## Appendix: Pitch error from X-ray order widths

### A wrong attempt

**This attempt is wrong: it omits the instrument and finite-grating widths.**

Model an unguided cylinder-forming copolymer as identical parallel rows whose spacings have mean $p$ = 35 nm and independent Gaussian errors of standard deviation $\sigma$. The wavevector transfer $q$ is normal to the rows, the row form factor is divided out, and widths are full widths at half maximum.

Rows $m$ spacings apart contribute the mean phase factor $H^{|m|}e^{imqp}$, where $H=e^{-a}$ and $a=q^2\sigma^2/2$. Summing over all integers $m$, as a geometric series and by Poisson summation, gives

$$S(q)=\frac{1-H^2}{1-2H\cos qp+H^2}=\sum_{n=-\infty}^{\infty}\frac{2a}{a^2+(qp-2\pi n)^2}.\tag{1}$$

Order $n$ means the $n$th term. Freezing $a$ at $q_n=2\pi n/p$ makes it a Lorentzian of width

$$w_n=\frac{q_n^2\sigma^2}{p}=\Gamma n^2,\qquad \Gamma=\frac{4\pi^2\sigma^2}{p^3}.\tag{2}$$

Take synthetic readings, generated by Eq. (4) below with $\sigma$ = 3 nm, an assumed instrument width $w_r$ = 0.004 nm⁻¹ and an assumed mean domain length $L$ = 350 nm. The first two orders have widths $W_1$ = 0.0180 nm⁻¹ and $W_2$ = 0.0429 nm⁻¹. Set

$$W_n=\Gamma n^2.\tag{3}$$

Unweighted least squares gives $\Gamma_{\rm fit}=(W_1+4W_2)/17$, hence the **wrong** answer $\sigma_{\rm fit}$ = 3.48 nm.

### The symptom

Equation (3) requires $W_2/W_1=4$, but the readings give 2.38. Equivalently, the same rows yield two pitch errors: 4.42 nm from the first order and 3.41 nm from the second. Freezing $a$ cannot explain this: restoring its $q$ dependence in Eq. (1) narrows these orders by 0.16% and 0.64%, respectively.

### The faulty line

Equation (3) equates the recorded width $W_n$ with $w_n$, which was derived for an infinite grating and perfect resolution.

### The mended derivation

In real space, a Lorentzian of width $w$ corresponds to the envelope $e^{-w|x|/2}$ at pair separation $x$. Order $n$ thus has the envelope $e^{-\Gamma n^2|x|/2}$.

Assume that domains scatter incoherently, with boundaries independent of the row positions and exponentially distributed lengths $\ell$. The fraction of pairs lying within one domain is

$$\frac1L\int_{|x|}^\infty(\ell-|x|)\,\frac{e^{-\ell/L}}{L}\,d\ell=e^{-|x|/L}.$$

Assume also a Lorentzian instrument function; by the convolution theorem it contributes the factor $e^{-w_r|x|/2}$. The three envelopes multiply, so under these premises, with $a$ frozen, the widths add:

$$W_n=w_0+\Gamma n^2,\qquad w_0=w_r+\frac2L.\tag{4}$$

The fit against $n^2$ therefore needs an intercept. Two orders give

$$w_0=\frac{4W_1-W_2}{3},\qquad \sigma=\frac{1}{2\pi}\sqrt{\frac{p^3(W_2-W_1)}{3}}.\tag{5}$$

This returns $w_0$ = 0.00971 nm⁻¹ and the input $\sigma$ = 3 nm. The intercept exceeds the intrinsic first-order width, $\Gamma$ = 0.00829 nm⁻¹.

### Size of the error

Inserting Eq. (4) into the faulty fit gives

$$\frac{\sigma_{\rm fit}}{\sigma}=\sqrt{1+\frac{5w_0}{17\Gamma}}.$$

In this model the pitch error is overestimated by 0.48 nm, or 16%; using the first order alone raises the excess to 47%. Even perfectly spaced rows, with the same domains and instrument, would be assigned a pitch error of 1.76 nm.

The inferred pitch error is plotted against the true $\sigma$, with $p$ = 35 nm and $w_0$ = 0.00971 nm⁻¹ held fixed and the widths generated by Eq. (4). Equation (5) returns the input throughout, whereas the faulty fit lies above it and levels off at 1.76 nm as $\sigma\to0$. The excess is largest for the best-ordered rows, and is larger still when the first order is used alone.

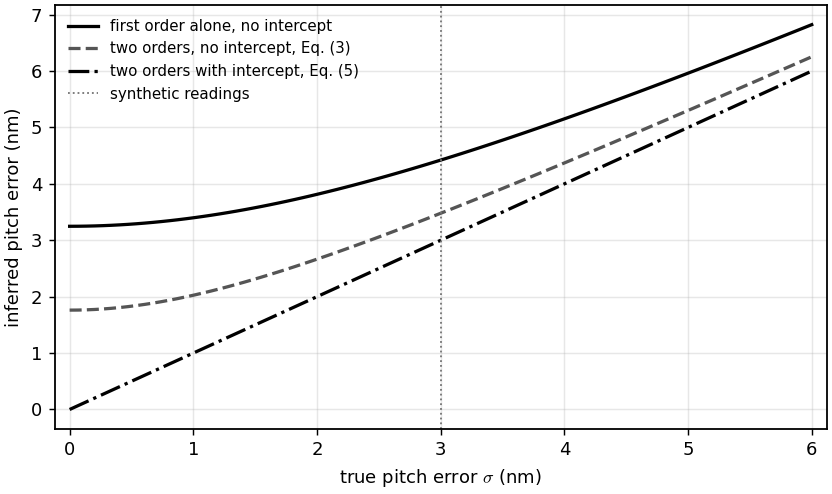

